# Appendix: Riemannian gradient and double-bracket flow on the Grassmann manifold

## 1. Premises and conventions

Consider $N$ electrons in a finite basis of $M$ orthonormal spin orbitals, with $0<N<M$. A Slater determinant is specified by an $M\times N$ coefficient matrix $C$ with $C^\dagger C=1$. Its density matrix $D=CC^\dagger$ is unchanged by unitary mixing of the occupied orbitals and satisfies

$$D=D^\dagger,\qquad D^2=D,\qquad \operatorname{Tr}D=N. \tag{A1}$$

The matrices obeying (A1), the orthogonal projectors of rank $N$, form the Grassmann manifold $\mathcal G$. This set is closed and bounded, hence compact. We write $Q=1-D$, so that $DQ=QD=0$. Greek indices label basis functions, $i,j$ occupied orbitals and $a,b$ virtual orbitals.

The Hermitian matrices form a real vector space with inner product $\langle X,Y\rangle=\operatorname{Tr}(XY)$, and $\mathcal G$ is given the metric inherited from this space. For any matrix, $\|X\|^2=\operatorname{Tr}(X^\dagger X)$ defines the Frobenius norm.

With the one-electron matrix $h$ and the antisymmetrised two-electron integrals in physicists' notation, the Hartree–Fock energy is

$$E(D)=\operatorname{Tr}(hD)+\tfrac12\operatorname{Tr}[D\,G(D)],\qquad G(X)_{\mu\nu}=\sum_{\kappa\lambda}\langle\mu\kappa\|\nu\lambda\rangle X_{\lambda\kappa}. \tag{A2}$$

The linear map $G$ takes Hermitian matrices to Hermitian matrices. The symmetry $\langle\mu\kappa\|\nu\lambda\rangle=\langle\kappa\mu\|\lambda\nu\rangle$ gives $\langle Y,G(X)\rangle=\langle G(Y),X\rangle$. The two cross terms in the expansion of $E(D+X)$ are therefore equal, and

$$E(D+X)=E(D)+\langle F(D),X\rangle+\tfrac12\langle X,G(X)\rangle,\qquad F(D)=h+G(D). \tag{A3}$$

Thus the Fock matrix $F$ is the gradient of $E$ in the space of all Hermitian matrices, before the constraints (A1) are imposed.

## 2. The tangent space

Let $D(\tau)$ be a smooth curve in $\mathcal G$ that passes through $D$ with velocity $X$. Differentiating $D^2=D$ gives

$$DX+XD=X.$$

Multiplication by $D$ on both sides yields $2DXD=DXD$, so $DXD=0$. Multiplication by $Q$ on both sides yields $QXQ=0$. Inserting $1=D+Q$ to the left and right of $X$ then leaves

$$X=DXQ+QXD. \tag{A4}$$

Conversely, let $X$ be a Hermitian matrix of the form (A4), and define

$$K=[X,D]=QXD-DXQ. \tag{A5}$$

This matrix is anti-Hermitian, so $e^{\tau K}$ is unitary and the curve $e^{\tau K}De^{-\tau K}$ stays in $\mathcal G$. Its velocity at $\tau=0$ is $[K,D]=QXD+DXQ=X$. The tangent space $T_D$ therefore consists of all Hermitian matrices whose occupied–occupied and virtual–virtual blocks vanish. Its coordinates are the complex numbers $X_{ai}$, and its real dimension is $2N(M-N)$. By (A5), $K_{ai}=X_{ai}$, so these coordinates are also the parameters of the orbital rotation $e^{K}$.

## 3. Orthogonal projection and Riemannian gradient

For a Hermitian matrix $Y$, expand the double commutator and use $D^2=D$:

$$[D,[D,Y]]=D^2Y-2DYD+YD^2=DY-2DYD+YD.$$

Assigning one term $-DYD$ to $DY$ and the other to $YD$ gives

$$\Pi_D(Y)\equiv[D,[D,Y]]=DY(1-D)+(1-D)YD. \tag{A6}$$

Three properties identify $\Pi_D$ as the orthogonal projection on $T_D$. First, $\Pi_D(Y)$ is Hermitian and has vanishing diagonal blocks, so it lies in $T_D$. Second, (A4) states that $\Pi_D(X)=X$ for every tangent $X$. Third, the remainder $Y-\Pi_D(Y)=DYD+QYQ$ is orthogonal to every tangent $X$, because the cyclic property of the trace gives

$$\operatorname{Tr}[(DYD+QYQ)X]=\operatorname{Tr}(Y\,DXD)+\operatorname{Tr}(Y\,QXQ)=0.$$

The Riemannian gradient is defined as the element of $T_D$ whose inner product with each tangent $X$ equals the derivative of $E$ along $X$. By (A3) that derivative is $\langle F,X\rangle$, and by the third property it equals $\langle\Pi_D(F),X\rangle$. Hence

$$\operatorname{grad}E=[D,[D,F]]=DF(1-D)+(1-D)FD. \tag{A7}$$

By the Cauchy–Schwarz inequality, $-\operatorname{grad}E$, when nonzero, points along the unit tangent on which the energy falls fastest.

The single commutator is $[D,F]=DFQ-QFD$. It contains the same two blocks as (A7), with one sign reversed, so the two matrices have the same norm:

$$\|\operatorname{grad}E\|^2=\|[D,F]\|^2=2\sum_{ai}|F_{ai}|^2. \tag{A8}$$

The conditions $\operatorname{grad}E=0$, $[D,F]=0$ and $F_{ai}=0$ for all $a,i$ are thus equivalent. The last is Brillouin's condition. When it holds, $F$ can be diagonalised within the occupied and virtual spaces separately, which gives the canonical Hartree–Fock equations.

## 4. The double-bracket flow

Steepest descent in a continuous parameter $s$ is the differential equation

$$\frac{dD}{ds}=-[D,[D,F(D)]]=[\Omega,D],\qquad \Omega=[D,F(D)]. \tag{A9}$$

The parameter $s$ has the dimension of inverse energy, so decay rates in $s$ are energies. The right side is a polynomial in the elements of $D$ and is Hermitian for Hermitian $D$. By the Picard–Lindelöf theorem, each Hermitian initial matrix defines a unique solution on some interval of $s$.

### Conservation of the spectrum

As the commutator of two Hermitian matrices, $\Omega$ is anti-Hermitian. Along a solution, define $U(s)$ by the linear equation $dU/ds=\Omega U$ with $U(0)=1$. Then

$$\frac{d}{ds}(U^\dagger U)=U^\dagger(\Omega^\dagger+\Omega)U=0,$$

so $U$ is unitary. Furthermore,

$$\frac{d}{ds}(U^\dagger DU)=U^\dagger\big(-\Omega D+[\Omega,D]+D\Omega\big)U=0,$$

and therefore

$$D(s)=U(s)\,D(0)\,U^\dagger(s). \tag{A10}$$

Every eigenvalue of $D$ is conserved. Idempotency was not used in this argument, so (A10) holds for any Hermitian initial matrix. Since $\|D\|$ is constant, the solution stays bounded and extends to all $s$. From here on we take $D(0)\in\mathcal G$. By (A10), the solution then keeps its idempotency and its particle number.

### Decrease of the energy

Equation (A3) gives $dE/ds=\operatorname{Tr}(F\,dD/ds)$, in which the dependence of $F$ on $D$ is already included. Insert (A9) and permute the factors cyclically:

$$\frac{dE}{ds}=\operatorname{Tr}(F\Omega D-FD\Omega)=\operatorname{Tr}\big(\Omega\,(DF-FD)\big)=\operatorname{Tr}\Omega^2.$$

Because $\Omega^\dagger=-\Omega$, the last trace is $-\|\Omega\|^2$, so that

$$\frac{dE}{ds}=-\|[D,F]\|^2. \tag{A11}$$

The energy decreases strictly wherever $D$ is not stationary. For a closed shell in which $D$ and $F$ each consist of two equal spin blocks, each block obeys (A9), and the squared norm in (A11) is twice that of one block.

The continuous function $E$ has a minimum $E_{\min}$ on the compact set $\mathcal G$. Integration of (A11) gives

$$\int_0^\infty\|\Omega\|^2\,ds\le E(D(0))-E_{\min}.$$

The derivative of $\|\Omega\|^2$ with respect to $s$ is a polynomial in the elements of $D$ and is bounded on $\mathcal G$, so the integrand is uniformly continuous. By Barbalat's lemma, a uniformly continuous function with a finite integral over the half-line tends to zero. Hence $[D,F]\to0$, and every accumulation point of the trajectory solves the Hartree–Fock equations.

### Form in a nonorthogonal basis

Let a basis have a positive definite overlap matrix $S$, density matrix $P$ and Fock matrix $\tilde F$. Symmetric orthogonalisation gives $D=S^{1/2}PS^{1/2}$ and $F=S^{-1/2}\tilde FS^{-1/2}$. Insert these into $dD/ds=-DF-FD+2DFD$ and multiply by $S^{-1/2}$ on both sides. For constant $S$ the result is

$$\frac{dP}{ds}=-P\tilde FS^{-1}-S^{-1}\tilde FP+2P\tilde FP. \tag{A12}$$

The conserved constraints now read $PSP=P$ and $\operatorname{Tr}(PS)=N$.

## 5. Solution and convergence rate for fixed F

In this section $F$ is independent of $D$, and the energy is $E=\operatorname{Tr}(FD)$. The preceding results apply with $h=F$ and $G=0$. Order the eigenvalues of $F$ as $e_1\le\dots\le e_M$, and assume a positive gap between the highest occupied and lowest unoccupied levels:

$$\Delta=e_{N+1}-e_N=e_{\rm LUMO}-e_{\rm HOMO}>0. \tag{A13}$$

Let $D_*$ project on the lowest $N$ eigenvectors, and put $E_*=\operatorname{Tr}(FD_*)$. We work in the eigenbasis of $F$, with $i\le N<a$, and denote the two diagonal blocks of $F$ by $F_o$ and $F_v$.

### Closed solution

Write $D(0)=C_0C_0^\dagger$ and define

$$\Phi(s)=e^{-sF}C_0,\qquad W=\Phi^\dagger\Phi,\qquad D(s)=\Phi W^{-1}\Phi^\dagger. \tag{A14}$$

The exponential is invertible, so $\Phi$ has rank $N$, $W$ is positive definite, and $D(s)$ is the orthogonal projector on the column space of $\Phi$. The derivatives of the factors are $d\Phi/ds=-F\Phi$ and

$$\frac{dW^{-1}}{ds}=-W^{-1}\frac{dW}{ds}W^{-1}=2W^{-1}\Phi^\dagger F\Phi\,W^{-1}.$$

The product rule then gives $dD/ds=-FD+2DFD-DF$, which is (A9). Since $W(0)=1$, the initial value is correct, and by uniqueness (A14) is the solution of the flow.

Split $C_0$ into its upper $N\times N$ block $C_o$ and its lower block $C_v$. The block $C_o$ holds the overlaps of the initial orbitals with the lowest $N$ eigenvectors. Assume

$$\det C_o\ne0, \tag{A15}$$

which means that the initial determinant is not orthogonal to the determinant of $D_*$. Multiplying $\Phi$ from the right by an invertible matrix leaves its column space, and hence $D$, unchanged. With the multiplier $C_o^{-1}e^{sF_o}$,

$$\Phi=\begin{pmatrix}e^{-sF_o}C_o\\ e^{-sF_v}C_v\end{pmatrix}\;\longrightarrow\;\begin{pmatrix}1\\ Z(s)\end{pmatrix},\qquad Z(s)=e^{-sF_v}C_vC_o^{-1}e^{sF_o}.$$

Both $F_o$ and $F_v$ are diagonal, so each element of $Z$ evolves separately:

$$Z_{ai}(s)=Z_{ai}(0)\,e^{-(e_a-e_i)s}. \tag{A16}$$

No expansion in $Z$ was made, so (A16) holds for initial values of any size.

### Distance from the minimum

Define $\rho=\|D-D_*\|$. Both projectors have trace $N$, so $\rho^2=2N-2\operatorname{Tr}(DD_*)$. The trace of $DD_*$ is that of the upper left block of $D$, and this block is $(1+Z^\dagger Z)^{-1}$. If $z_j^2$ are the $N$ eigenvalues of $Z^\dagger Z$, then

$$\rho^2=2\sum_{j=1}^N\frac{z_j^2}{1+z_j^2}. \tag{A17}$$

The $z_j^2$ add up to $\|Z\|^2$, so every denominator lies between $1$ and $1+\|Z\|^2$. Moreover, every difference $e_a-e_i$ in (A16) is at least $\Delta$. Together these facts give

$$\frac{2\|Z(s)\|^2}{1+\|Z(s)\|^2}\le\rho^2\le2\|Z(s)\|^2\le2\|Z(0)\|^2e^{-2\Delta s}\qquad(s\ge0). \tag{A18}$$

Thus $D(s)\to D_*$, and $\rho/\|Z\|\to\sqrt2$ for $Z(0)\ne0$. The sum $\|Z\|^2=\sum_{ai}|Z_{ai}|^2$ is governed at large $s$ by its slowest exponential with a nonzero coefficient. The asymptotic rate is therefore

$$\gamma\equiv-\lim_{s\to\infty}\frac{\ln\rho}{s}=\min_{Z_{ai}(0)\ne0}(e_a-e_i)\ge\Delta. \tag{A19}$$

Under (A13) and (A15), the flow converges at the rate $\gamma=e_{\rm LUMO}-e_{\rm HOMO}$ whenever $Z(0)$ has a nonzero element between the HOMO and LUMO levels. If all such elements vanish, the rate is larger.

### Convergence of the energy

In the eigenbasis of $F$,

$$E-E_*=\sum_ae_aD_{aa}-\sum_ie_i(1-D_{ii}).$$

The diagonal elements of a projector lie between $0$ and $1$, so the weights $D_{aa}$ and $1-D_{ii}$ are nonnegative. Each set of weights adds up to $N-\operatorname{Tr}(DD_*)=\rho^2/2$. Replacing the eigenvalues in each sum by their extreme values gives

$$\tfrac12\Delta\,\rho^2\le E-E_*\le\tfrac12(e_M-e_1)\,\rho^2. \tag{A20}$$

The left inequality shows that $D_*$ is the unique minimiser. The two inequalities together show that the energy converges at the rate $2\gamma$.

Condition (A15) is also necessary for convergence to $D_*$. If $C_ov=0$ for some $v\ne0$, the nonzero vector $\Phi(s)v$ lies in the span of the upper $M-N$ eigenvectors for all $s$. The range of $D(s)$ then contains a unit vector of that span, so $\sum_aD_{aa}\ge1$ and $\rho\ge\sqrt2$ throughout the flow.

## 6. Linearised flow for a self-consistent F

Restore the dependence of $F$ on $D$. Let $D_*$ now be a stationary point, with Fock matrix $F_*=F(D_*)$ and canonical orbital energies $e_i$ and $e_a$. To first order, a neighbouring projector is $D_*+X$ with $X$ tangent. Since $[D_*,F_*]=0$, the inner commutator of (A9) begins at first order:

$$[D,F(D)]=[X,F_*]+[D_*,G(X)]+O(\|X\|^2).$$

In the outer commutator $D$ may therefore be replaced by $D_*$, and the linearised flow is

$$\frac{dX}{ds}=-\mathcal LX,\qquad \mathcal LX=[D_*,[X,F_*]]+\Pi_{D_*}(G(X)).$$

For any $Y$ we have $[D_*,Y]_{ai}=-Y_{ai}$, and in canonical orbitals $[X,F_*]_{ai}=(e_i-e_a)X_{ai}$. With (A2) and $X_{jb}=X_{bj}^*$ this gives

$$(\mathcal LX)_{ai}=(e_a-e_i)X_{ai}+\sum_{bj}\big(\langle aj\|ib\rangle X_{bj}+\langle ab\|ij\rangle X_{bj}^*\big). \tag{A21}$$

The operator $\mathcal L$ is self-adjoint on the tangent space, because its first term multiplies each coordinate by a real number and $G$ is symmetric.

To relate $\mathcal L$ to the energy, expand the curve generated by (A5) as $D_*+\tau X+\frac12\tau^2[K,X]+O(\tau^3)$ and insert it into (A3). Stationarity gives $\langle F_*,X\rangle=0$. Block multiplication gives $\langle F_*,[K,X]\rangle=2\sum_{ai}(e_a-e_i)|X_{ai}|^2$, so

$$E(\tau)=E(D_*)+\tfrac12\tau^2\langle X,\mathcal LX\rangle+O(\tau^3).$$

Thus $\mathcal L$ is the orbital Hessian. If it is positive definite, $D_*$ is a strict local minimum, and the slowest mode of the linearised flow decays at the smallest eigenvalue of $\mathcal L$. For $G=0$ the eigenvalues are the differences $e_a-e_i$, in agreement with (A16).

The case $M=2$, $N=1$ shows that the premise of fixed $F$ cannot be dropped from (A19). With $V=\langle12\|12\rangle$, equation (A2) gives $G(X)=V(\operatorname{Tr}X-X)$, so $F=h+V(1-D)$ and $[D,F]=[D,h]$. The flow converges at the gap of $h$, whereas $e_a-e_i$ at the minimum equals that gap plus $V$.

## 7. Numerical illustration: the Su–Schrieffer–Heeger chain

### Reduction to one angle at each k

Take a model one-dimensional semiconductor: a ring of cells with two sites, A and B, in each cell and one spinless electron per cell. The site orbitals are orthonormal, their energies are zero, the lattice is rigid, and the electrons do not interact, so $F$ is fixed. The hopping element is $-t_1$ within a cell and $-t_2$ between site B and site A of the next cell. The assumed parameters are $t_1$ = 1.0 eV and $t_2$ = 1.6 eV, so that $t_2>t_1>0$.

Let $k\in[0,2\pi)$ be the wave number times the cell length, with the Bloch phase $e^{ikn}$ on both sites of cell $n$. Then $F$ is block diagonal, with blocks

$$F_k=-\begin{pmatrix}0&f^*\\ f&0\end{pmatrix},\qquad f=t_1+t_2e^{ik}=|f|e^{i\varphi}.$$

The eigenvectors $(1,\pm e^{i\varphi})^T/\sqrt2$ have energies $\mp|f|$, so the gap at each $k$ is

$$\Delta_k=2|f|=2\sqrt{t_1^2+t_2^2+2t_1t_2\cos k}. \tag{A22}$$

Its smallest value is $\Delta_\pi=2(t_2-t_1)$ = 1.20 eV.

Commutators of block-diagonal matrices are block diagonal. A translation-invariant initial projector with one electron in each block therefore evolves by a separate flow at each $k$, with $M=2$ and $N=1$. Consider the projectors on the vectors $(1,e^{i\chi})^T/\sqrt2$,

$$D_k=\frac12\begin{pmatrix}1&e^{-i\chi}\\ e^{i\chi}&1\end{pmatrix},\qquad \theta=\chi-\varphi.$$

With $\sigma_z=\operatorname{diag}(1,-1)$, matrix multiplication gives

$$E_k=\operatorname{Tr}(F_kD_k)=-|f|\cos\theta,\qquad [D_k,F_k]=i|f|\sin\theta\,\sigma_z.$$

Since $[D_k,\sigma_z]=-2i\,\partial D_k/\partial\chi$, the gradient is $\Delta_k\sin\theta\,\partial D_k/\partial\chi$. The flow stays within this family of projectors and reduces to

$$\frac{d\theta}{ds}=-\Delta_k\sin\theta,\qquad \tan\frac{\theta(s)}2=e^{-\Delta_ks}\tan\frac{\theta(0)}2. \tag{A23}$$

The second form follows from $d\ln|\tan(\theta/2)|=d\theta/\sin\theta$. The energy changes as $dE_k/ds=-2|f|^2\sin^2\theta=-\|[D_k,F_k]\|^2$, as (A11) requires. The overlaps of the occupied vector with the lower and upper eigenvectors have moduli $|\cos(\theta/2)|$ and $|\sin(\theta/2)|$. Hence $z_k=|\tan(\theta/2)|$ is the modulus of the single element of $Z$, and (A23) reproduces (A16).

### Convergence at each k

Start with each electron in the bonding orbital of its own cell, so that $\chi=0$ and $\theta(0)=-\varphi$ for all $k$. The half-angle formula and (A17) give

$$z_k(s)=\sqrt{\frac{|f|-\operatorname{Re}f}{|f|+\operatorname{Re}f}}\;e^{-\Delta_ks},\qquad \rho_k=\frac{\sqrt2\,z_k}{\sqrt{1+z_k^2}}. \tag{A24}$$

Differentiating $\ln\rho_k$ gives the instantaneous rate $\gamma_k$. Solving $\rho_k=\eta$ for a tolerance $\eta<\rho_k(0)$ gives the required flow length $s_\eta$:

$$\gamma_k(s)=-\frac{d\ln\rho_k}{ds}=\frac{\Delta_k}{1+z_k^2},\qquad s_\eta=\frac1{\Delta_k}\ln\frac{z_k(0)\sqrt{2-\eta^2}}{\eta}. \tag{A25}$$

The instantaneous rate approaches the gap from below. The table gives the model's values for $s_1$ = 1 eV$^{-1}$ and $\eta$ = 0.0001.

| $k$ | $\Delta_k$ (eV) | $z_k(0)$ | $\rho_k(s_1)$ | $\gamma_k(s_1)$ (eV) | $s_\eta$ (eV$^{-1}$) |
|---|---|---|---|---|---|
| $\pi/4$ | 4.83 | 0.249 | 0.00282 | 4.83 | 1.69 |
| $\pi/2$ | 3.77 | 0.554 | 0.0180 | 3.77 | 2.38 |
| $3\pi/4$ | 2.28 | 1.12 | 0.162 | 2.25 | 4.25 |
| $9\pi/10$ | 1.44 | 2.51 | 0.724 | 1.06 | 7.29 |

At $k=0$ the phase $\varphi$ vanishes, and the initial projector is already the minimiser. At $k=\pi$ the number $f=t_1-t_2$ is negative, and the initial vector is the upper eigenvector. Condition (A15) is violated there, and $\rho_\pi=\sqrt2$ for all $s$ although the gap is positive.

How does the convergence fail as $k$ approaches $\pi$? The figure shows $\rho_k(s)$ from (A24) on a logarithmic scale for four wave numbers, with $t_1$ = 1.0 eV and $t_2$ = 1.6 eV, together with the tolerance $\eta$ = 0.0001. Each curve ends in a straight line with decay rate $\Delta_k$, but the closer $k$ is to $\pi$, the longer it first stays near $\sqrt2$, because $z_k$ falls to $1$ only at $s=\ln z_k(0)/\Delta_k$ and $z_k(0)$ diverges as $k\to\pi$.

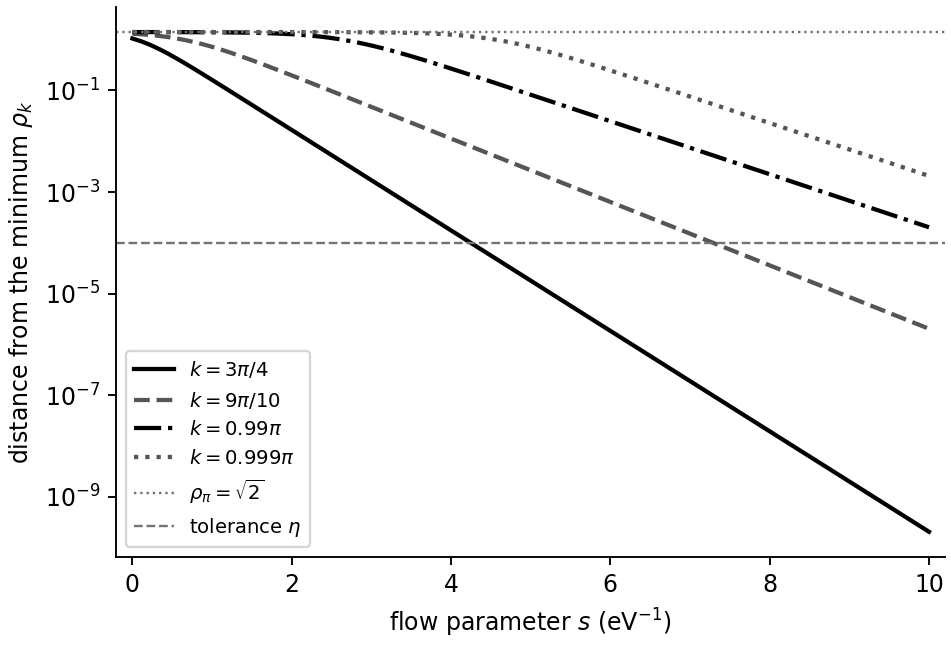

### Energy per cell

The excess energy of one block is $|f|(1-\cos\theta)=\Delta_kz_k^2/(1+z_k^2)$. In the limit of an infinite ring at fixed $s$, the excess energy per cell is

$$\varepsilon(s)=\frac1{2\pi}\int_0^{2\pi}\frac{\Delta_k\,z_k^2(s)}{1+z_k^2(s)}\,dk. \tag{A26}$$

To find its behaviour at large $s$, put $q=k-\pi$ and write $z_k(0)=(|f|-\operatorname{Re}f)/|\operatorname{Im}f|$. As $q\to0$ the numerator tends to $\Delta_\pi$, while the denominator is $t_2|\sin q|$. Hence $|q|z_k(0)$ tends to $\beta=\Delta_\pi/t_2$. This product extends continuously to the whole zone and so has an upper bound $\beta'$.

Substitute $q=\beta e^{-\Delta_\pi s}u$. Since $\Delta_k-\Delta_\pi=O(q^2)$, the product $s(\Delta_k-\Delta_\pi)$ tends to zero at fixed $u$, and $z_k(s)\to1/|u|$. The integrand is bounded by $2(t_1+t_2)/[1+(\beta u/\beta')^2]$, which is integrable in $u$. The dominated convergence theorem gives

$$\lim_{s\to\infty}e^{\Delta_\pi s}\varepsilon(s)=\frac{\beta\Delta_\pi}{2\pi}\int_{-\infty}^{\infty}\frac{du}{1+u^2}=\frac{\Delta_\pi^2}{2t_2}. \tag{A27}$$

At $s$ = 6 eV$^{-1}$, quadrature of (A26) gives 0.335 meV per cell, and the asymptotic form from (A27) gives 0.336 meV. The excess energy of each block with $k\ne0,\pi$ decays at the rate $2\Delta_k$, which exceeds $2\Delta_\pi$. The excess energy per cell decays at the rate $\Delta_\pi$ = 1.20 eV, because the interval of unconverged wave numbers around $k=\pi$ shrinks as $e^{-\Delta_\pi s}$.